\section*{The cone and its scales}

I take two electronic states that meet conically at the equilateral geometry of a homonuclear trimer, with Li$_3$ as the setting. The components $X,Y$ of the degenerate vibration are normalised so that $R^2=X^2+Y^2$ is the sum of the squared displacements of the three atoms; the mass $M$ is then that of one atom. I leave out rotation, the symmetric stretch and spin, and take the coupling to be linear with slope $F>0$:
\begin{equation}
H=-\frac{\hbar^2}{2M}\nabla^2+F\,(X\sigma_x+Y\sigma_y).
\end{equation}
The Pauli matrices act on the electronic states, and the adiabatic sheets are $\pm FR$. From $\hbar$, $M$ and $F$ I can form one length, one energy and one time,
\begin{equation}
\ell=\left(\frac{\hbar^2}{2MF}\right)^{1/3},\qquad
E_0=F\ell=\left(\frac{\hbar^2F^2}{2M}\right)^{1/3},\qquad
t_0=\frac{\hbar}{E_0},
\end{equation}
and no dimensionless group. In these units $H=p^2+x\sigma_x+y\sigma_y$, with $r=R/\ell$ and $\epsilon=E/E_0$. At fixed quantum numbers, therefore, energies and widths scale as $F^{2/3}M^{-1/3}$, and a transition probability depends on neither $F$ nor $M$. The regimes of the cone are regimes of the quantum numbers.

With $\phi$ the polar angle, $-i\partial_\phi+\sigma_z/2$ commutes with $H$. Its eigenfunctions are $r^{-1/2}(u_1e^{i(j-1/2)\phi},\,u_2e^{i(j+1/2)\phi})$, and single-valuedness makes $j$ half-integer. The adiabatic amplitudes $u_\pm=(u_1\pm u_2)/\sqrt2$ obey
\begin{equation}\label{eq:radial}
-u_\pm''+\left(\frac{j^2}{r^2}\pm r\right)u_\pm-\frac{j}{r^2}\,u_\mp=\epsilon\,u_\pm .
\end{equation}
The upper electronic state $(e^{-i\phi/2},e^{i\phi/2})/\sqrt2$ changes sign on a circuit of the apex, and the nuclear factor $e^{ij\phi}$ restores it. The half-integer $j$ thus carries the geometric phase $\pi$.

\section*{Quantisation on the upper sheet}

I split $j^2/r^2$ into the planar centrifugal term $(j^2-1/4)/r^2$ and the Born--Huang term $1/(4r^2)$. I define the cone levels by dropping the Born--Huang term and the coupling to $u_-$, and I apply the WKB rule with Langer's replacement of $j^2-1/4$ by $j^2$. Let $J=|j|$, $\nu=n+1/2$ with $n=0,1,\dots$, and $z=r/\epsilon$. Then
\begin{equation}\label{eq:rule}
\epsilon^{3/2}A(\mu)=\pi\nu,\qquad
A(\mu)=\int_{z_1}^{z_2}\sqrt{z^2(1-z)-\mu^2}\,\frac{dz}{z},\qquad
\mu=\frac{J}{\epsilon^{3/2}} .
\end{equation}
The radicand has three real roots $z_0<0<z_1<z_2$ for $0<\mu<\mu_c=2/(3\sqrt3)$. At $\mu_c$ the two positive roots merge at $z=2/3$ and the orbit is a circle. Since $A/\mu=\pi\nu/J$ and $A$ decreases with $\mu$, the parameter $\mu$ is an increasing function of the single ratio $J/\nu$. The radial period, in units of $t_0$, is
\begin{equation}\label{eq:period}
T=\sqrt\epsilon\int_{z_1}^{z_2}\frac{z\,dz}{\sqrt{z^2(1-z)-\mu^2}} ,
\end{equation}
and the level spacing at fixed $j$ is $\Delta=2\pi E_0/T$. The period tends to $2\sqrt\epsilon$ as $\mu\to0$ and to $(2\pi/3)\sqrt\epsilon$ as $\mu\to\mu_c$.

\subsection*{Nearly radial orbits, $J\ll\nu$}

I cut the integral for $A$ at a point $Z$ with $\mu\ll Z\ll1$. Below $Z$ I expand $\sqrt{1-\mu^2/z^2-z}$ to first order in the term $z$, and above $Z$ to first order in $\mu^2/z^2$. The two parts are
\begin{align}
A_<&\simeq Z-\frac{Z^2}{4}-\frac{\pi\mu}{2}+\frac{\mu^2}{2Z}+\frac{\mu^2}{8}\left(1-2\ln\frac{2Z}{\mu}\right),\\
A_>&\simeq\frac23-Z+\frac{Z^2}{4}-\frac{\mu^2}{2Z}+\frac{\mu^2}{4}\left(1-\ln\frac4Z\right).
\end{align}
The cut cancels in the sum:
\begin{equation}
A\simeq\frac23-\frac{\pi\mu}{2}-\frac{\mu^2}{4}\left(\ln\frac8\mu-\frac32\right).
\end{equation}
Inserting the first two terms in \eqref{eq:rule} gives the high levels,
\begin{equation}\label{eq:levels}
E^{(0)}=\left(\frac{\hbar^2F^2}{2M}\right)^{1/3}\left(\frac{3\pi}{2}N\right)^{2/3},\qquad
N=n+\frac{|j|}{2}+\frac12 .
\end{equation}
One iteration with the third term gives the leading correction,
\begin{equation}\label{eq:levelcorr}
E\simeq E^{(0)}\left[1+\frac{\mu_0^2}{4}\left(\ln\frac{8}{\mu_0}-\frac32\right)\right],\qquad
\mu_0=\frac{2}{3\pi}\frac{J}{N}.
\end{equation}
States of equal $N$ are degenerate in \eqref{eq:levels}, and the correction raises those of larger $J$. An integer angular momentum would make $N$ a multiple of $1/2$, whereas half-integer $j$ makes it an odd multiple of $1/4$. The geometric phase therefore displaces the ladder by a quarter of the radial spacing. Keeping the Born--Huang term would replace $J$ by $\sqrt{J^2+1/4}$, which adds $1/(16J)$ to $N$ at large $J$.

\subsection*{Nearly circular orbits, $J\gg\nu$}

I put $\eta=\mu_c^2-\mu^2$ and $s=2/3-z$, so that the radicand in \eqref{eq:rule} becomes $\eta-s^2+s^3$. For small $\eta$ the integral is the area of a half disc divided by $z=2/3$, which is $A\simeq3\pi\eta/4$. The rule then reads $\nu/J\simeq3\eta/(4\mu_c)$. Expanding $\epsilon^{3/2}=J/\mu$ to first order in $\eta$, I find
\begin{equation}\label{eq:circ}
\epsilon^{3/2}\simeq\frac{3\sqrt3}{2}\,J+\frac92\,\nu .
\end{equation}
In the same variables \eqref{eq:levels} is $\epsilon^{3/2}=(3\pi/4)J+(3\pi/2)\nu$. I place the crossover where the two linear forms agree:
\begin{equation}
\frac{J}{\nu}=\frac{2(\pi-3)}{2\sqrt3-\pi}=0.878.
\end{equation}
There both energies lie 1.1\% below the solution of \eqref{eq:rule}. If I carry \eqref{eq:levels} on to $J/\nu\to\infty$, its ratio to that solution tends to $[\pi/(2\sqrt3)]^{2/3}=0.937$.

\section*{Loss to the lower sheet}

To treat both regimes with one integral I go to momentum space, where $x=i\partial/\partial p_x$ and $y=i\partial/\partial p_y$. With polar coordinates $(p,\chi)$ and the spinor $p^{-1/2}(f e^{i(j-1/2)\chi},\,ig\,e^{i(j+1/2)\chi})$, the full two-state problem is of first order:
\begin{equation}\label{eq:mom}
f'=\frac jp\,f+Dg,\qquad g'=-Df-\frac jp\,g,\qquad D=\epsilon-p^2 .
\end{equation}
The local growth rates are $\pm\sqrt{J^2/p^2-D^2}$. Since $D$ is the potential energy, the oscillatory region $D>J/p$ is the upper sheet and the oscillatory region $D<-J/p$ is the lower one. Between them lies a barrier, which the orbit meets once per radial period, at its closest approach to the apex. I write the loss per pass as $P=e^{-W}$, with $W$ twice the integral of the growth rate across the barrier. The substitution $p^2=\epsilon(1-z)$ gives
\begin{equation}\label{eq:W}
W=J\,h(\mu),\qquad
h(\mu)=\frac1\mu\int_{z_0}^{z_1}\frac{\sqrt{\mu^2-z^2(1-z)}}{1-z}\,dz .
\end{equation}
For $W\gg1$ this is the leading WKB transmission. For $\mu\ll1$ and $\epsilon\gg1$ the transition is confined near $p=\sqrt\epsilon$, where I take $D$ linear and $j/p$ constant. Equation \eqref{eq:mom} is then the Landau--Zener problem, for which $P=e^{-W}$ holds at small $W$ as well.

\subsection*{Small $\mu$: the Landau--Zener exponent}

I write \eqref{eq:W} as a contour integral around the cut from $z_0$ to $z_1$ and expand the integrand in $\mu^2$. The term of order $\mu^{2k}$ contains the residue of $z^{1-2k}(1-z)^{-k-1/2}$ at $z=0$, and collecting the residues gives
\begin{equation}\label{eq:series}
h=\sqrt\pi\sum_{k=1}^\infty\frac{\Gamma(3k-3/2)}{k!\,(2k-1)!}\,\mu^{2k-1}
=\frac{\pi\mu}{2}\left(1+\frac{35}{32}\mu^2+\dots\right).
\end{equation}
With $v=\sqrt{2E/M}$, the speed corresponding to the energy measured from the apex, the first term is
\begin{equation}\label{eq:LZ}
P_{\rm LZ}=\exp\left(-\frac{\pi J^2}{2\epsilon^{3/2}}\right)
=\exp\left(-\frac{\pi F\hbar j^2}{M^2v^3}\right).
\end{equation}
Every term of \eqref{eq:series} is positive, so at a given energy $P_{\rm LZ}$ is an upper bound on $e^{-W}$. On the quantised levels, \eqref{eq:levelcorr} and \eqref{eq:series} combine to
\begin{equation}\label{eq:Wsmall}
W\simeq\frac{j^2}{3N}\left[1-\frac38\mu_0^2\left(\ln\frac8{\mu_0}-\frac{53}{12}\right)\right].
\end{equation}
Both $F$ and $M$ have dropped out, as the dimensional argument required.

\subsection*{Near the circular orbit}

At $\mu_c$ the radicand of \eqref{eq:W} factorises as $(z-2/3)^2(z+1/3)$. With $t^2=z+1/3$,
\begin{equation}
h_c=\frac{2}{\mu_c}\int_0^1\frac{t^2(1-t^2)}{4/3-t^2}\,dt
=2\sqrt3-2\ln(2+\sqrt3)=0.830.
\end{equation}
For the correction I differentiate \eqref{eq:W}:
\begin{equation}\label{eq:hprime}
h'(\mu)=\frac1{\mu^2}\int_{z_0}^{z_1}\frac{z^2\,dz}{\sqrt{\mu^2-z^2(1-z)}} .
\end{equation}
Near $\mu_c$ the radicand is $s^2-s^3-\eta$ and $z^2=4/9-4s/3+s^2$. As $\eta\to0$, these three terms contribute $(4/9)\ln(8/\sqrt\eta)$, $-8/3$ and $4/3$ to the integral. Integrating with $d\mu=-d\eta/(2\mu_c)$ gives $h\simeq h_c-(3\eta/4\mu_c)[\ln(64/\eta)-5]$. The prefactor of the bracket equals $\nu/J$, so
\begin{equation}\label{eq:Wlarge}
W\simeq h_cJ-\nu\left(\ln\frac{72\sqrt3\,J}{\nu}-5\right).
\end{equation}
The exponent, quadratic in $J$ for nearly radial orbits, grows linearly for nearly circular ones.

The exponent per unit angular momentum, $W/J=h(\mu)$, is plotted against $\mu$ together with its two limiting forms; the points mark the multiplet $N=19/4$ tabulated below. The full integral \eqref{eq:W} follows the Landau--Zener line $\pi\mu/2$ at small $\mu$, then rises above it to reach $h_c=0.830$ on the circular orbit, $\mu_c=0.385$. The near-circular expansion in $\eta$ lies above the integral and joins it only close to $\mu_c$.

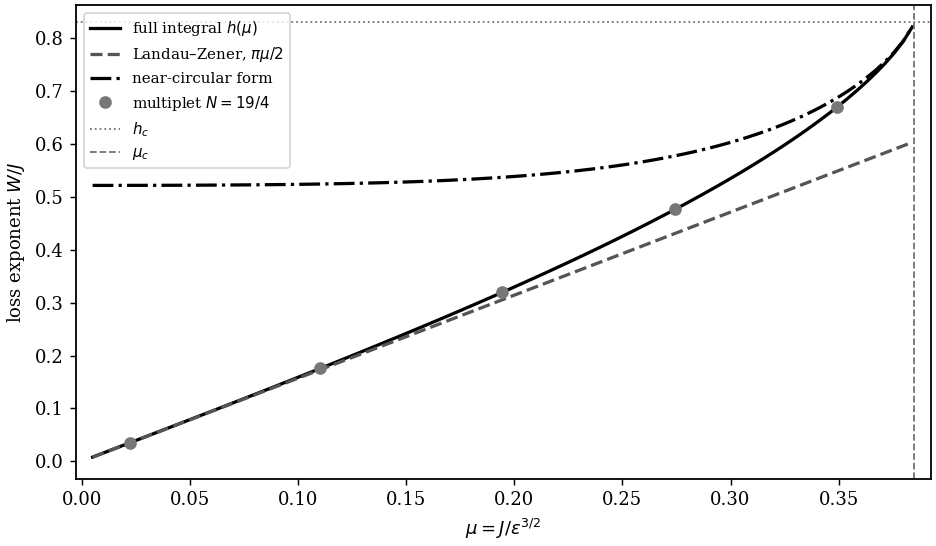

\subsection*{Which states are long-lived}

I call a state long-lived if it survives many passes, $W\gg1$. By \eqref{eq:hprime}, $h$ increases with $\mu$, so $W<h_cJ$, and at fixed $j$ the exponent falls as $n$ rises. Large $|j|$ is therefore necessary for a long life. It is not sufficient, because \eqref{eq:Wsmall} tends to zero as $n\to\infty$ at any fixed $j$. The crossover $W=1$ lies at
\begin{equation}\label{eq:Jstar}
J_*\simeq\sqrt{3N}.
\end{equation}
There $\mu_0=2/(\pi J_*)$, which is small for large $N$, as the use of \eqref{eq:Wsmall} requires.

For large $N$ this leaves three regimes. When $J\ll\sqrt{3N}$, most of the amplitude leaves at the first pass. When $\sqrt{3N}\ll J\ll N$, the states are long-lived, with the leading energy \eqref{eq:levels} and the leading exponent of \eqref{eq:LZ}. When $J\gg\nu$, they are long-lived and follow \eqref{eq:circ} and \eqref{eq:Wlarge}.

To turn $P$ into a width I assume that flux on the lower sheet, which falls without bound, does not return, and that each period multiplies the surviving population by $1-P$. The lifetime $\tau$ and the width $\gamma=\hbar/\tau$ then satisfy
\begin{equation}\label{eq:width}
\tau=\frac{T\,t_0}{-\ln(1-e^{-W})},\qquad
\frac\gamma\Delta=-\frac{\ln(1-e^{-W})}{2\pi}.
\end{equation}
The two limits are
\begin{equation}
\frac{2\pi\gamma}{\Delta}\simeq e^{-W}\left(1+\tfrac12e^{-W}\right)\quad(W\gg1),\qquad
\frac{2\pi\gamma}{\Delta}\simeq\ln\frac1W+\frac W2\quad(W\ll1).
\end{equation}
Because the growth at small $W$ is logarithmic, the width reaches the spacing at $W=-\ln(1-e^{-2\pi})$, that is, at $N\simeq178\,j^2$. Loss of the long life, at $N\simeq j^2/3$, and overlap of neighbouring levels are thus separate crossovers.

\section*{A restoring force as a further parameter}

Adding $KR^2/2$ to both sheets gives the lower one a trough of depth $E_{\rm JT}=\tfrac12F^2/K$. It adds $\kappa r^2$ to the scaled Hamiltonian, with
\begin{equation}
\kappa=\frac{K\ell^2}{2E_0}=\frac{E_0}{4E_{\rm JT}}\propto K\,F^{-4/3}M^{-1/3}.
\end{equation}
At fixed actions, the first-order shift of an energy is the time average of the perturbation over the orbit. On a radial orbit of the cone the time spent in $dz$ is proportional to $dz/\sqrt{1-z}$, so $\langle r^2\rangle=8\epsilon^2/15$. On the circle $r^2=4\epsilon^2/9$. For $\kappa\epsilon\ll1$, therefore,
\begin{equation}\label{eq:kappa}
\frac{\delta E}{E}\simeq\frac{8}{15}\kappa\epsilon\quad(\mu\to0),\qquad
\frac{\delta E}{E}\simeq\frac49\kappa\epsilon\quad(\mu\to\mu_c).
\end{equation}
For $\kappa\epsilon\gg1$ I start instead from the planar oscillator, with $\omega=\sqrt{K/M}$ and levels $2\hbar\omega N$, and treat $FR$ as the perturbation. A radial orbit has $\langle R\rangle=(2/\pi)\sqrt{2E/K}$, whence
\begin{equation}
E\simeq2\hbar\omega N+\frac4\pi\sqrt{2\hbar\omega N\,E_{\rm JT}}\qquad(J\ll N).
\end{equation}
The $N^{2/3}$ law thus gives way to a linear one around $\kappa\epsilon=1$, or $E=4E_{\rm JT}$. The cone states below this energy have $J<\mu_c\kappa^{-3/2}$ and $W<h_c\mu_c\kappa^{-3/2}$. A long-lived state in the cone regime therefore requires $\kappa^{3/2}\ll1$, which a steep slope, a heavy mass or a weak restoring force provides. For $K>0$ both sheets confine and the spectrum is discrete, so the lifetimes \eqref{eq:width} refer to $K=0$.

\section*{Numbers for a model of Li$_3$}

I take $M=7$ amu and an assumed slope $F=0.5$ eV/\AA; the results are those of this model. The scales are $\ell=0.0842$ \AA, $E_0=42.1$ meV and $t_0=15.6$ fs.

I follow the multiplet $N=19/4$, which \eqref{eq:levels} places at 334.4 meV above the apex. The table uses \eqref{eq:rule}, \eqref{eq:period}, \eqref{eq:W} and \eqref{eq:width} with $K=0$. I adopt $P=e^{-W}$ in every row as the interpolation between small $\mu$ and large $W$.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$n$ & $|j|$ & $\mu$ & $E$ (meV) & $j^2/(3N)$ & $W$ & $P$ & $\tau$ (ps)\\
\hline
4 & 1/2 & 0.0223 & 334.6 & 0.0175 & 0.0175 & 0.983 & 0.0218\\
3 & 5/2 & 0.110 & 337.3 & 0.439 & 0.439 & 0.645 & 0.0862\\
2 & 9/2 & 0.195 & 341.8 & 1.42 & 1.44 & 0.237 & 0.335\\
1 & 13/2 & 0.274 & 347.4 & 2.96 & 3.10 & 0.0452 & 2.00\\
0 & 17/2 & 0.349 & 353.6 & 5.07 & 5.69 & 0.00337 & 28.0\\
\hline
\end{tabular}
\end{center}

Across the multiplet the energy rises by 5.7\%, while the lifetime grows by a factor of 1300. Equation \eqref{eq:Jstar} gives $J_*=3.77$, between the second and third rows, where $W$ passes through unity. For the last row the near-circular form \eqref{eq:Wlarge} gives $W=5.73$, closer to the full integral than $j^2/(3N)$ is. A finite-difference diagonalisation of the single-sheet radial operator puts that level at 353.6 meV, which checks the WKB rule at $n=0$.

Changing the mass to 6 amu at the same slope multiplies every energy and width by 1.053 and leaves each $P$ unchanged.

Finally, an assumed force constant $K=1$ eV/\AA$^2$ gives $E_{\rm JT}=125$ meV and $\kappa=0.0842$. The cone regime then ends near 500 meV, and the cone states below that energy have $J<15.8$ and $W<13.1$. The tabulated multiplet has $\kappa\epsilon=0.67$, and \eqref{eq:kappa} gives a first-order shift of 36\% at its radial end. With this force constant the multiplet lies in the crossover from the cone to the oscillator.